\section{Critical end point of the field-induced ferroelectric transition}

\subsection{Free energy, conventions and result}

Let $P$ be the component of the polarisation along the polar axis, and let $E$ be the electric field along the same axis inside a uniform ferroelectric. The free energy per unit volume, measured from that of the unpolarised state at zero field, is
\begin{equation}
G(P)=\frac{A}{2}P^2-\frac{B}{4}P^4+\frac{C}{6}P^6-EP,\qquad B>0,\quad C>0 .
\label{eq:G}
\end{equation}
The coefficients $B$ and $C$ are constants, and $A$ rises with temperature. At given $A$ and $E$ the equilibrium state is the global minimum of $G$ over all real $P$. A first-order transition is a point $(A,E)$ at which two different polarisations share this lowest value.

Equation~\eqref{eq:G} is unchanged when $P$ and $E$ both change sign. It is therefore enough to treat $E>0$; each transition found there has a mirror image at $-E$. The line of first-order transitions with $E>0$ ends at
\begin{equation}
A_c=\frac{9B^2}{20C},\qquad P_c^2=\frac{3B}{10C},\qquad
E_c=\frac{6B^2}{25C}\sqrt{\frac{3B}{10C}} .
\label{eq:result}
\end{equation}
The first derivation follows the equilibrium polarisation as the field rises and finds the values of $A$ for which it jumps. The second solves the coexistence conditions for the whole line and then lets the two coexisting polarisations merge.

\subsection{First derivation: monotonicity of the equation of state}

\paragraph{Slope of the equation of state.}
A stationary point of $G$ obeys $E=f(P)$ with
\begin{equation}
f(P)=AP-BP^3+CP^5 .
\label{eq:f}
\end{equation}
Its slope is $A-3BP^2+5CP^4$. Completing the square in $P^2$ gives
\begin{equation}
f'(P)=5C\left(P^2-\frac{3B}{10C}\right)^2+A-\frac{9B^2}{20C}
=5C\left(P^2-P_c^2\right)^2+A-A_c .
\label{eq:slope}
\end{equation}
The second derivative of $G$ with respect to $P$ equals $f'(P)$, so a minimum cannot lie where $f'<0$.

\paragraph{No transition for $A\ge A_c$.}
If $A>A_c$, the slope is positive for every $P$. If $A=A_c$, it is positive except at the two isolated points $P=\pm P_c$. In both cases $f$ increases strictly from $-\infty$ to $+\infty$. Each field then has one stationary point, and this point is the global minimum because $G\to\infty$ for $|P|\to\infty$. Two states cannot coexist.

\paragraph{A forbidden interval for $A<A_c$.}
Let $0<A<A_c$. By Eq.~\eqref{eq:slope} the slope vanishes at
\begin{equation}
P_{1,2}^2=P_c^2\mp\sqrt{\frac{A_c-A}{5C}} .
\label{eq:spinodal}
\end{equation}
Since $A_c=5CP_c^4$, the condition $A>0$ makes both squares positive. Take $0<P_1<P_2$. Between these values $f'<0$, and no minimum lies there. At $P_1$ and $P_2$ themselves $f'$ has a simple zero, so the second derivative of $G$ vanishes while the third does not, and these points are not minima either.

\paragraph{Starting point at zero field.}
For $E=0$, completing the square in Eq.~\eqref{eq:G} gives
\begin{equation}
G(P)=\frac{P^2}{2}\left[\frac{C}{3}\left(P^2-\frac{3B}{4C}\right)^2+A-A_1\right],
\qquad A_1=\frac{3B^2}{16C} .
\label{eq:zerofield}
\end{equation}
For $A>A_1$ the bracket is positive, and $P=0$ is the unique global minimum. Because $3/16<9/20$, the interval $A_1<A<A_c$ is not empty. Let $A$ lie in it from here on.

\paragraph{The equilibrium polarisation must jump.}
Write $G=G_0(P)-EP$, where $G_0$ does not depend on the field. Let $P'$ be a global minimiser at the field $E'$ and $P''$ one at $E''>E'$. Then
\begin{equation}
G_0(P')-E'P'\le G_0(P'')-E'P'',\qquad
G_0(P'')-E''P''\le G_0(P')-E''P' .
\end{equation}
Adding the two inequalities leaves $(E''-E')(P''-P')\ge 0$. Hence the equilibrium polarisation never decreases as the field rises. It starts at $P=0$, below $P_1$. It grows without bound for $E\to\infty$, because $f(P)=E$ has no bounded solution in that limit. On its way it has to pass the interval from $P_1$ to $P_2$, in which no minimum exists.

Let $E_t$ be the field that separates equilibrium states below $P_1$ from those above $P_2$. The minimiser at zero field is unique and $G$ depends continuously on $E$, so small fields give a small polarisation and $E_t>0$. When the field approaches $E_t$ from below, the minimisers tend to a polarisation $P_a$; from above, they tend to $P_b$. By the continuity of $G$ both limits are global minimisers at $E_t$, with $P_a<P_1<P_2<P_b$. This is a first-order transition. Below $P_1$ and above $P_2$ the function $f$ rises strictly, so the polarisation is continuous at all other positive fields, and each $A$ in the interval has one transition field.

\paragraph{Closing of the jump.}
On the two rising branches $f(P_a)<f(P_1)$ and $f(P_b)>f(P_2)$. Since $f(P_a)=f(P_b)=E_t$,
\begin{equation}
f(P_2)<E_t<f(P_1) .
\label{eq:squeeze}
\end{equation}
For $A\to A_c$ from below, Eq.~\eqref{eq:spinodal} sends both $P_1$ and $P_2$ to $P_c$. The bounds in Eq.~\eqref{eq:squeeze} then meet, and $E_t$ tends to
\begin{equation}
f(P_c)=P_c\left(A_c-BP_c^2+CP_c^4\right)
=\frac{B^2}{C}\,P_c\left(\frac{9}{20}-\frac{3}{10}+\frac{9}{100}\right)
=\frac{6B^2}{25C}\,P_c=E_c .
\end{equation}
The polarisations $P_a$ and $P_b$ solve $f(P)=E_t$ and stay bounded because $C>0$. In the limit this equation becomes $f(P)=E_c$ at $A=A_c$, where $f$ is strictly increasing and $P_c$ is the single root. Both polarisations therefore tend to $P_c$. The jump closes at the point given in Eq.~\eqref{eq:result}, and no transition exists beyond it.

\subsection{Second derivation: factorisation on the coexistence line}

\paragraph{Double contact.}
Suppose that at some $E>0$ two different polarisations $P_a<P_b$ share the lowest free energy $G_t$. The polynomial $G(P)-G_t$ is nowhere negative and vanishes at $P_a$ and $P_b$, so each is a double zero. With the sum $s=P_a+P_b$ and the product $q=P_aP_b$,
\begin{equation}
G(P)-G_t=\frac{C}{6}\left(P^2-sP+q\right)^2\left(P^2+uP+v\right) .
\label{eq:factor}
\end{equation}
The last factor is quadratic because $G$ has degree six.

\paragraph{Comparison of coefficients.}
Equation~\eqref{eq:G} has no term in $P^5$, which gives $u=2s$. With this value the missing term in $P^3$ requires
\begin{equation}
2s\left(s^2+q-v\right)=0 .
\end{equation}
If $s$ were zero, $u$ would vanish too, and the right-hand side of Eq.~\eqref{eq:factor} would be even in $P$, which contradicts $E>0$. Hence $v=s^2+q$. The coefficients of $P^4$, $P^2$ and $P$ then yield
\begin{equation}
B=\frac{2C}{3}\left(2s^2-3q\right),\qquad
A=\frac{C}{3}\left(s^4-s^2q+3q^2\right),\qquad
E=\frac{C}{3}\,s^3q ,
\label{eq:sq}
\end{equation}
and the constant term fixes $G_t$.

\paragraph{Selection of global minima.}
The last factor in Eq.~\eqref{eq:factor} has become
\begin{equation}
P^2+2sP+s^2+q=(P+s)^2+q .
\end{equation}
A negative $q$ would make it negative near $P=-s$, and $G$ would fall below $G_t$ there. A zero $q$ would give $E=0$. Hence $q>0$, and $E>0$ then requires $s>0$: both coexisting polarisations are positive. Conversely, if $s>0$ and $q>0$, the factor is positive for every $P$, and $P_a$ and $P_b$ are the two global minima.

\paragraph{The complete line.}
Write $P_a=m-\delta$ and $P_b=m+\delta$, so that $s=2m$ and $q=m^2-\delta^2$. Equations~\eqref{eq:sq} become
\begin{align}
m^2&=\frac{3B}{10C}-\frac{3}{5}\delta^2, \label{eq:m}\\
A&=\frac{C}{3}\left(15m^4-2m^2\delta^2+3\delta^4\right), \label{eq:Am}\\
E&=\frac{8C}{3}\,m^3\left(m^2-\delta^2\right). \label{eq:Em}
\end{align}
The condition $q>0$ with $\delta>0$ reads $0<\delta^2<3B/(16C)$. Inserting Eq.~\eqref{eq:m} into Eq.~\eqref{eq:Am} gives
\begin{equation}
A=\frac{9B^2}{20C}-2B\,\delta^2+\frac{16C}{5}\,\delta^4 .
\label{eq:Adelta}
\end{equation}
The derivative of $A$ with respect to $\delta^2$ is $-2B+(32C/5)\delta^2$. It is less than $-4B/5$ throughout the allowed range, so $A$ falls steadily as the half-jump $\delta$ grows. Each value of $A$ on the line belongs to one $\delta$.

\paragraph{The two ends.}
At the upper limit $\delta^2=3B/(16C)$ one has $m=\delta$, $E=0$ and $A=3B^2/(16C)$: the line starts at zero field. At the lower limit $\delta\to0$ the coexisting polarisations merge. Equations~\eqref{eq:m}--\eqref{eq:Em} then give
\begin{equation}
m^2\to\frac{3B}{10C},\qquad
A\to 5Cm^4=\frac{9B^2}{20C},\qquad
E\to\frac{8C}{3}m^5=\frac{6B^2}{25C}\sqrt{\frac{3B}{10C}} ,
\end{equation}
which is Eq.~\eqref{eq:result}.

\paragraph{Slope and jump.}
Differentiating Eqs.~\eqref{eq:Am} and \eqref{eq:Em} along the line, with $m$ tied to $\delta$ by Eq.~\eqref{eq:m}, gives
\begin{equation}
\frac{dE}{dA}=m=\frac{P_a+P_b}{2} .
\label{eq:slopeline}
\end{equation}
The transition field thus rises with $A$ up to the end point. Solving Eq.~\eqref{eq:Adelta} for the root in the allowed range gives
\begin{equation}
\delta^2=\frac{5B}{16C}\left[1-\sqrt{1-\frac{16C(A_c-A)}{5B^2}}\,\right],
\label{eq:delta}
\end{equation}
and hence $\delta^2/(A_c-A)\to1/(2B)$ for $A\to A_c$. The jump $2\delta$ closes as the square root of the distance from the end point.

\subsection{Temperature scale and a model capacitor}

Let $A=a(T-T_0)$ with constant $a>0$. The line starts at the zero-field transition temperature $T_1$ and ends at $T_c$:
\begin{equation}
T_1=T_0+\frac{3B^2}{16aC},\qquad T_c=T_0+\frac{9B^2}{20aC},\qquad
\frac{T_c-T_0}{T_1-T_0}=\frac{12}{5} .
\end{equation}
The last ratio does not depend on the coefficients.

As an example take a model ferroelectric capacitor with the assumed parameters $a={}$8 × 10⁵ V\,m/(C\,K), $T_0={}$750 K, $B={}$3 × 10⁸ V\,m$^5$/C$^3$ and $C={}$1.5 × 10⁹ V\,m$^9$/C$^5$. The start of the line, its end, and the coexisting states at 770 K from Eqs.~\eqref{eq:m}, \eqref{eq:Em} and \eqref{eq:delta} are as follows.

\begin{center}
\begin{tabular}{lllll}
\hline
Point & $T$ (K) & $E$ (V/m) & $P_a$ (C/m$^2$) & $P_b$ (C/m$^2$)\\
\hline
Start & 764.1 & 0 & 0 & 0.387\\
Coexistence & 770 & 9.78 × 10⁵ & 0.0665 & 0.365\\
End & 783.8 & 3.53 × 10⁶ & 0.245 & 0.245\\
\hline
\end{tabular}
\end{center}

For an assumed thickness of 100 nm, identical electrodes and a uniform field without interface layers, the voltage at the end point is $E_c$ times the thickness, or 0.353 V. These numbers belong to the model.

The coexisting polarisations $P_a$ and $P_b$ enclose the forbidden interval from $P_1$ to $P_2$ all along the transition line, and both pairs close towards $P_c$ as the temperature approaches $T_c$. The figure shows them against temperature from just above $T_1$ to just below $T_c$, with $a$, $T_0$, $B$ and $C$ fixed at the values assumed above and the field at each temperature equal to the transition field.

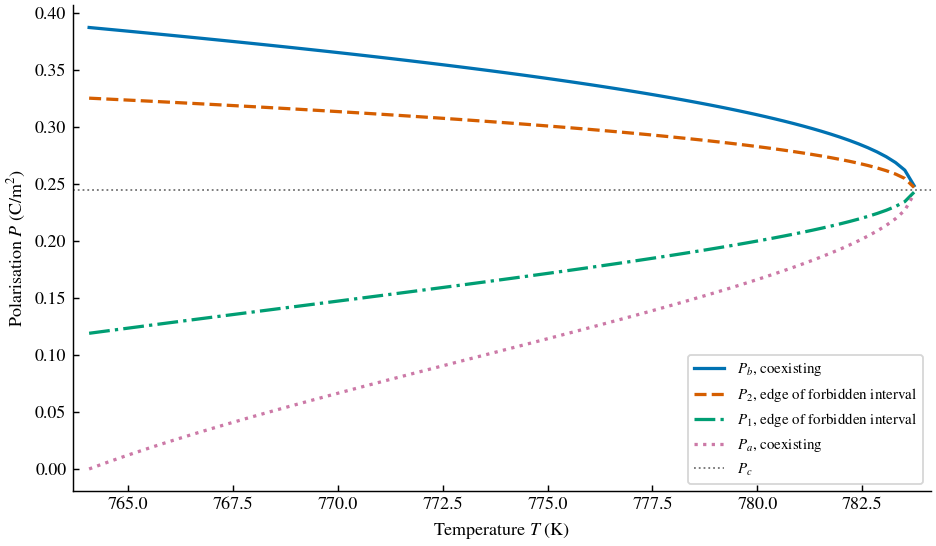

\subsection{What each route assumes}

Both routes assume a uniform polarisation with one component, the free energy of Eq.~\eqref{eq:G} with constant $B>0$ and $C>0$, a prescribed internal field $E$, and equilibrium in the global minimum. Mechanical conditions enter through the coefficients and stay the same along the line. The conversion to temperature adds the linear law for $A$ with $a>0$.

The first route uses the continuity of $G$, its growth at large $|P|$, and the two completed squares in Eqs.~\eqref{eq:slope} and \eqref{eq:zerofield}. It proves that a jump exists for $A_1<A<A_c$ without solving for the coexisting polarisations. The transition field follows from it in the limit $A\to A_c$, where the bounds in Eq.~\eqref{eq:squeeze} meet.

The second route starts from two distinct global minima at equal free energy. It uses the polynomial form of $G$: degree six leaves one quadratic factor, and the missing odd powers $P^5$ and $P^3$ determine that factor. It needs neither the zeros of $f'$ nor the monotonic growth of polarisation with field, and it gives the transition field and both polarisations along the whole line.